The Bigeleisen–Mayer reduced partition function ratio

1. Premises and statement

Two isotopologues, 1 (light) and 2 (heavy), have N atoms each, with masses m₂ₐ ≥ m₁ₐ for every atom a. They form an ideal gas at temperature T, and β = 1/(k_B T).

Both move in one electronic state on the same mass-independent Born–Oppenheimer potential V(x), where x holds the 3N Cartesian coordinates. V is unchanged by rigid translation and rotation. It has one equilibrium structure, at which V = 0; this is the common zero of energy.

Identical nuclei are counted by the rotational symmetry number s. Nuclear-spin degeneracies, whose product is the same on both sides of an exchange reaction, are left out of the molecular partition function Q.

M is the diagonal 3N × 3N mass matrix and H the Hessian of V at equilibrium. H has z zero modes (z = 6 for a nonlinear molecule, 5 for a linear one) and is positive in the other d = 3N − z directions. The nonzero eigenvalues of M⁻¹H, in ascending order, are ωᵢ². Put

uᵢ = βħωᵢ = hνᵢ/(k_B T),  Δuᵢ = u₁ᵢ − u₂ᵢ.

Define the reduced ratio f, and ρ, by

f = (Q₂/Q₁) ∏ₐ (m₁ₐ/m₂ₐ)^(3/2),  ρ = (s₂/s₁) f.  (1)

To be derived:

ρ = ∏ᵢ (u₂ᵢ/u₁ᵢ) sinh(u₁ᵢ/2)/sinh(u₂ᵢ/2),  (2)

and, to first order in the shifts,

ln ρ ≈ Σᵢ G(u₂ᵢ) Δuᵢ,  G(u) = 1/2 − 1/u + 1/(eᵘ − 1).  (3)

In an exchange A₁ + B₂ ⇌ A₂ + B₁ the two species trade the same isotopes. The mass factors of (1) cancel, and the equilibrium constant is

K = (Q_A2/Q_A1)/(Q_B2/Q_B1) = f_A/f_B.  (4)

2. Route A: energy levels and the product rule

Step 1. Factorise Q. Take classical translation, a classical rigid rotor and harmonic vibrations, so that Q = q_tr q_rot q_vib/s. With total mass m_tot and principal moments Iᵣ,

q_tr = (volume) × [m_tot/(2πβħ²)]^(3/2),
q_rot = √π ∏ᵣ (2Iᵣ/βħ²)^(1/2) (nonlinear),  q_rot = 2I/βħ² (linear),
q_vib = ∏ᵢ Σᵥ exp[−(v + 1/2)uᵢ] = ∏ᵢ 1/[2 sinh(uᵢ/2)],

where v = 0, 1, 2, … A linear molecule has two equal moments, so q_rot ∝ ∏ᵣ Iᵣ^(1/2) in both cases. Hence

(s₂/s₁)(Q₂/Q₁) = (m_tot,2/m_tot,1)^(3/2) ∏ᵣ (I₂ᵣ/I₁ᵣ)^(1/2) ∏ᵢ sinh(u₁ᵢ/2)/sinh(u₂ᵢ/2).  (5)

Step 2. Write the product of frequencies as a determinant. Let the z columns of Z be the rigid displacements: three unit translations, and the rotations e × xₐ about orthogonal unit axes e through a fixed origin. For a linear molecule take the origin on the molecular axis and two axes normal to it. Let the d columns of P be orthonormal and orthogonal to those of Z. Neither Z nor P contains a mass.

Since HZ = 0, H = PFPᵀ with F = PᵀHP. The nonzero eigenvalues of M⁻¹PFPᵀ are those of (PᵀM⁻¹P)F, so

∏ᵢ ωᵢ² = det F · det(PᵀM⁻¹P).

Step 3. Pass to the rigid motions. With Z₀ = Z(ZᵀZ)^(−1/2), the square matrix O = (P, Z₀) is orthogonal. By Jacobi's theorem, a principal minor of an inverse matrix equals the complementary minor of the matrix divided by its determinant. For OᵀMO this reads

det(PᵀM⁻¹P) = det(Z₀ᵀMZ₀)/det M = det(ZᵀMZ)/[det(ZᵀZ) det M].

Moving the origin to the centre of mass adds multiples of the translation columns to the rotation columns. Turning to principal axes mixes the rotation columns orthogonally. Neither operation changes det(ZᵀMZ), and afterwards ZᵀMZ is diagonal, with entries m_tot (three times) and the Iᵣ. Also det M = ∏ₐ mₐ³. Therefore

∏ᵢ ωᵢ² = [det F/det(ZᵀZ)] m_tot³ ∏ᵣ Iᵣ / ∏ₐ mₐ³.

The bracket is the same for both isotopologues. The square root of the ratio is the Teller–Redlich product rule:

∏ᵢ (u₂ᵢ/u₁ᵢ) = (m_tot,2/m_tot,1)^(3/2) ∏ᵣ (I₂ᵣ/I₁ᵣ)^(1/2) ∏ₐ (m₁ₐ/m₂ₐ)^(3/2).  (6)

Step 4. Multiply (5) by ∏ₐ (m₁ₐ/m₂ₐ)^(3/2). The left side becomes ρ. By (6), the factors in front of the sinh product become ∏ᵢ (u₂ᵢ/u₁ᵢ). This is (2).

Step 5. Small shifts. With φ(u) = ln[sinh(u/2)/(u/2)], equation (2) reads

ln ρ = Σᵢ [φ(u₁ᵢ) − φ(u₂ᵢ)].  (7)

Since (1/2) coth(u/2) = 1/2 + 1/(eᵘ − 1),

φ′(u) = (1/2) coth(u/2) − 1/u = G(u).

First-order expansion of (7) about u₂ᵢ gives (3).

3. Route B: path integral in Cartesian coordinates

Step 1. Write Q as Feynman's integral over closed paths in imaginary time τ:

Q = (1/s) ∮ 𝒟x e^(−Φ),  Φ = (1/ħ) ∫ [(1/2) ẋᵀMẋ + V(x)] dτ,

with τ from 0 to βħ and ẋ = dx/dτ. The paths lie in the well of one labelled structure, taken in all positions and orientations.

Step 2. Split each path into its centroid y and Fourier modes:

x(τ) = y + √2 Σₙ (ξₙ cos Ωₙτ + ηₙ sin Ωₙτ),  Ωₙ = 2πn/(βħ),  n = 1, 2, …

Expand V to second order in x − y. The linear term integrates to zero, and different modes are orthogonal, so

Φ = βV(y) + (β/2) Σₙ (ξₙᵀWₙξₙ + ηₙᵀWₙηₙ),  Wₙ = Ωₙ²M + H(y),

where H(y) is the Hessian at the centroid.

Step 3. Replace H(y) by the Hessian at the nearest equilibrium configuration. That is RHRᵀ, where R rotates all atoms alike. R commutes with M, so det Wₙ = det(Ωₙ²M + H) for every y.

Step 4. Do the Gaussian integrals. For V = 0 the integrals over all ξₙ and ηₙ give the free-particle factor ∏ₐ Λₐ⁻³, with Λₐ = (2πβħ²/mₐ)^(1/2); this fixes the measure. Relative to the free case, ξₙ and ηₙ each contribute Dₙ^(−1/2), where

Dₙ = det(Ωₙ²M + H)/det(Ωₙ²M) = ∏ᵢ [1 + uᵢ²/(4π²n²)].

Each of the z zero eigenvalues of M⁻¹H contributes a factor 1 to Dₙ. Thus

Q = Q_cl ∏ₙ Dₙ⁻¹,  Q_cl = (C/s) ∏ₐ Λₐ⁻³,  C = ∫ e^(−βV(y)) dy.  (8)

Q_cl is the classical partition function.

Step 5. Take the ratio. C contains no mass and cancels. The factors Λₐ⁻³ ∝ mₐ^(3/2) cancel the mass factor of (1). What remains is

ρ = (Q/Q_cl)₂/(Q/Q_cl)₁ = ∏ᵢ ∏ₙ [1 + u₁ᵢ²/(4π²n²)]/[1 + u₂ᵢ²/(4π²n²)].  (9)

Euler's product, ∏ₙ [1 + u²/(4π²n²)] = sinh(u/2)/(u/2), turns (9) into (2).

Step 6. Small shifts. Differentiate the logarithm of each factor in (9). The coefficient of Δuᵢ is the following sum, taken at u = u₂ᵢ:

Σₙ 2u/(u² + 4π²n²) = (1/2) coth(u/2) − 1/u = G(u),  (10)

by the partial-fraction expansion of coth. This gives (3).

4. What each route assumes

Both routes use the premises of section 1: an ideal gas, one mass-independent potential with one equilibrium structure, and identical nuclei counted by s. Neither expands in uᵢ, so within its premises (2) holds for any size of uᵢ. Equation (3) adds a truncation at first order in Δuᵢ.

Route A assumes:
• Translation, rotation and vibration separate.
• The rotor is rigid, with the equilibrium geometry.
• Translational and rotational level spacings are small compared with k_B T, so that their sums become integrals.
• The vibrations are harmonic, with the same H for both isotopologues. The product rule follows from this and the invariance of V, and is no further premise.

Route B assumes:
• V is quadratic over the excursion of a path from its centroid.
• The curvature at the centroid may be replaced by that at equilibrium. This gives the rotations zero eigenvalues and hence no quantum factor, which corresponds to the classical rotor of route A.

Route B uses no energy levels, moments of inertia or product rule, and C cancels without being expanded. By (8), classical nuclei therefore have ρ = 1 for any mass-independent V, and their K is a ratio of symmetry numbers.

5. Sign and error bounds

By the min–max principle for the quotient xᵀHx/xᵀMx, raising masses raises no ωᵢ. So Δuᵢ ≥ 0. By (10), G > 0, and (7) gives ρ ≥ 1.

The slope G′ = 1/u² − 1/[4 sinh²(u/2)] is positive, since sinh(u/2) > u/2. Term n of (10) has slope at most 1/(2π²n²), and these bounds sum to 1/12. Taylor's theorem applied to (7) then bounds the error of (3):

0 ≤ ln ρ − Σᵢ G(u₂ᵢ) Δuᵢ ≤ Σᵢ (Δuᵢ)²/24.  (11)

Likewise G(u) ≤ u/12. Integrate from u₂ᵢ to u₁ᵢ and use Σᵢ ωᵢ² = tr(M⁻¹H):

ln ρ ≤ Σᵢ (u₁ᵢ² − u₂ᵢ²)/24 = [(βħ)²/24] Σₐ (1/m₁ₐ − 1/m₂ₐ) ∇ₐ²V,  (12)

with ∇ₐ²V taken at equilibrium. Since G(u)/u → 1/12 as u → 0, the right side is the leading term at high T. In that limit ln ρ falls as 1/T², and the heavy isotope collects at the site with the larger ∇ₐ²V.

6. Example: ¹³C exchange between models of two process gases

¹²CF₄ + ¹³CH₄ ⇌ ¹³CF₄ + ¹²CH₄

Model each gas as a regular tetrahedron CY₄ of bond length r, with four bond stretches and six angle bends:

V = (1/2) k_r Σ (δr)² + (1/2) k_θ Σ (r δθ)².

The force constants are assumed, and all results below are those of the models:

CH₄: k_r = 500 N/m, k_θ = 40 N/m
CF₄: k_r = 600 N/m, k_θ = 50 N/m

The carbon mass m is 12 or 13.003 amu. The ligand mass m_Y is 1.008 amu for H and 18.998 amu for F. All four molecules have s = 12, so (4) gives K = ρ(CF₄)/ρ(CH₄).

The A₁ mode and the two E modes leave the carbon at rest and drop out of (2). The other six modes form two triply degenerate T₂ sets. In the symmetry coordinates (δr₁ + δr₂ − δr₃ − δr₄)/2 and r(δθ₁₂ − δθ₃₄)/√2, Wilson's inverse-mass matrix has the elements

g_rr = 1/m_Y + 4/(3m),  g_θθ = 2/m_Y + 16/(3m),  g_rθ = −8/(3m).

The force matrix is diagonal, with entries k_r and k_θ, so the T₂ frequencies solve

ω⁴ − pω² + q = 0,  p = k_r g_rr + k_θ g_θθ,  q = 2k_r k_θ (m + 4m_Y)/(m m_Y²).

T₂ wavenumbers ω/(2πc), in cm⁻¹:

Model | upper set | lower set
¹²CH₄ | 3065.7 | 1269.7
¹³CH₄ | 3053.0 | 1262.5
¹²CF₄ | 1398.0 | 423.9
¹³CF₄ | 1356.3 | 422.1

Counting each set three times, with ln ρ from (2):

T (K) | ln ρ(CF₄) | ln ρ(CH₄) | ln K from (2) | ln K from (3)
300 | 0.2140 | 0.1138 | 0.1002 | 0.0990
400 | 0.1397 | 0.0786 | 0.0611 | 0.0600
600 | 0.0717 | 0.0447 | 0.0270 | 0.0262
800 | 0.0429 | 0.0289 | 0.0140 | 0.0135

For the CF₄ model at 300 K, (3) falls short of ln ρ by 0.0013, within the bound 0.0050 from (11).

At each listed temperature K > 1, so ¹³C is enriched in the CF₄ model. K falls from 1.105 at 300 K to 1.014 at 800 K.

At the carbon atom ∇²V = 4k_r + 16k_θ, which is 3200 N/m for the CF₄ model and 2640 N/m for the CH₄ model. By the high-temperature limit of (12), K tends to 1 from above.

The plot below shows ln ρ from (2) for both models, their difference ln K, and the bounds (12) against T on logarithmic axes, with the force constants held fixed. Each ln ρ lies below its bound and approaches that 1/T² line as T rises, the CH₄ model more slowly because its frequencies are higher. The CF₄ curve stays above the CH₄ curve, so ln K is positive over the whole range.

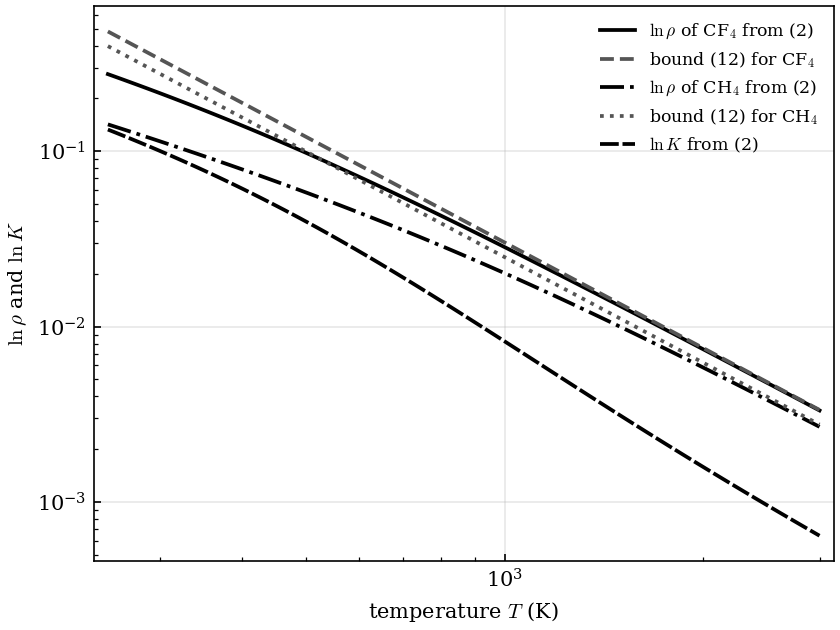

